Wall curvature in doping from an arsenosilicate glass film

The planar result

A glass film (−h < x < 0) with uniform initial arsenic concentration C₀ lies on thick, arsenic-free silicon (x > 0). The diffusivities D_ox and D_Si are constant and the outer face is sealed. At the stationary interface the flux is continuous and C_Si = mC_ox. Define L = √(Dt) for each material at time t, and

b = m√(D_Si/D_ox), r = (1 − b)/(1 + b), zₙ = x/(2L_Si) + nh/L_ox.

For a flat wall the concentration in the silicon is

C_flat = [mC₀/(1 + b)] [erfc z₀ − (2b/(1 + b)) Σ(n≥1) rⁿ⁻¹ erfc zₙ].  (1)

Where flatness enters

Around a long, circular trench of radius a, each material obeys

∂C/∂t = D[∂²C/∂x² + (∂C/∂x)/(a + x)].

Equation (1) omits the last term. We keep it to first order in 1/a, taking h, x, L_ox and L_Si small compared with a.

The first correction

Take the Laplace transform in time, with variable s and q = √(s/D). Write the transform of C minus its initial value as u/√(1 + x/a). Then

u″ = [q² − 1/(4(a + x)²)]u,

so to first order u obeys the flat equation. In the silicon, u ∝ exp(−q_Si x). The sealed face requires u′ = u/(2a) at x = −h, so in the glass

u ∝ cosh[q_ox(x + h)] + sinh[q_ox(x + h)]/(2aq_ox).

Let Y be the transformed interface flux per unit concentration rise in the silicon, or per unit drop in the glass. With T = tanh(q_ox h),

Y_Si = D_Si[q_Si + 1/(2a)], Y_ox = D_ox[q_ox T − T²/(2a)].

Curvature thus raises Y_Si and lowers Y_ox. Flux continuity, Y_Si B = Y_ox(C₀/s − B/m), fixes the transformed silicon concentration B at the interface:

B = (mC₀/s) [T/(T + b) − bT(1/q_Si + T/q_ox)/(2a(T + b)²)].

Substituting T = (1 − E)/(1 + E), with E = exp(−2q_ox h), gives

B = mC₀(1 − E)/[s(1 + b)(1 − rE)] − mC₀b[(1 − E²)√D_Si + (1 − E)²√D_ox]/[2a s^(3/2) (1 + b)²(1 − rE)²].

Multiply by exp(−q_Si x) and expand in powers of E. The first term yields (1), since exp(−k√s)/s inverts to erfc(k/(2√t)). In the second, exp(−k√s)/s^(3/2) inverts to 2√t ierfc(k/(2√t)), where ierfc z = exp(−z²)/√π − z erfc z. With Iₙ = ierfc zₙ,

C_Si = (C_flat − ΔC)/√(1 + x/a),  (2)

ΔC = [mC₀b/(a(1 + b)²)] Σ(n≥0) (n + 1)rⁿ [L_Si(Iₙ − Iₙ₊₂) + L_ox(Iₙ − 2Iₙ₊₁ + Iₙ₊₂)].

For a thick film, h ≫ L_ox, the fractional reduction at the interface becomes

ΔC/C_flat = b(L_Si + L_ox)/[√π (1 + b)a].  (3)

Size in a capacitor trench

Take a = 200 nm, h = 10 nm and a 3600 s anneal. Assume the model values C₀ = 5 × 10²⁰ cm⁻³, m = 10, D_Si = 10⁻¹⁵ cm²/s and D_ox = 2 × 10⁻¹⁶ cm²/s. Then L_Si = 19.0 nm, L_ox = 8.49 nm and b = 22.4. Equations (1) and (2) give:

Depth (nm) | Flat (cm⁻³) | Curved (cm⁻³) | Reduction (%)
0 | 1.75 × 10²⁰ | 1.61 × 10²⁰ | 8.0
20 | 9.11 × 10¹⁹ | 8.21 × 10¹⁹ | 9.9
40 | 2.85 × 10¹⁹ | 2.49 × 10¹⁹ | 12.5

The planar formula overestimates the model's concentration, increasingly so across these depths. At the interface the shortcut (3) gives 7.4%, against 8.0% from the full sum. Because ΔC scales as 1/a, holding the interface reduction below 1% for this film and anneal requires a radius above 1600 nm.

The reduction falls as the trench widens and is largest at the greatest depth, as the plot of 1 − C_Si/C_flat against a shows for the interface and depths of 20 and 40 nm, with the same 10 nm film and 3600 s anneal. The full sum at the interface crosses the 1% line near a = 1600 nm, where the two deeper curves still lie above it. The shortcut (3) runs slightly below the full sum at every radius.

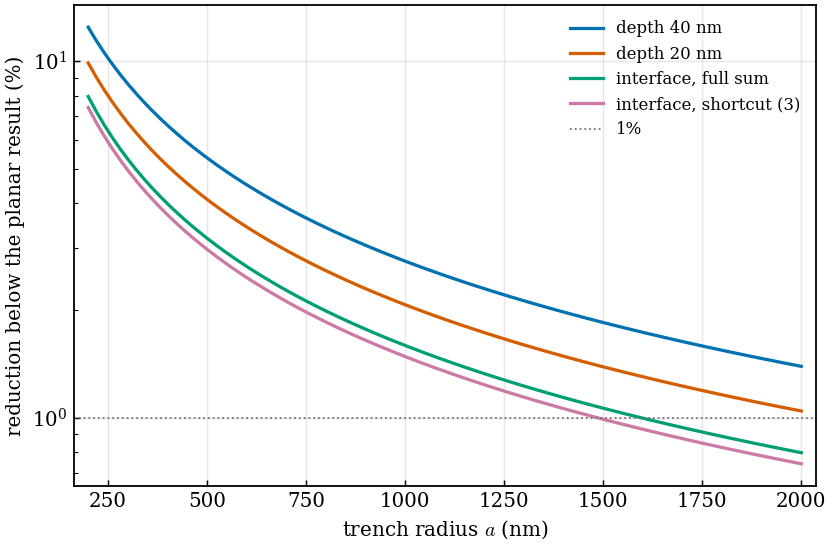

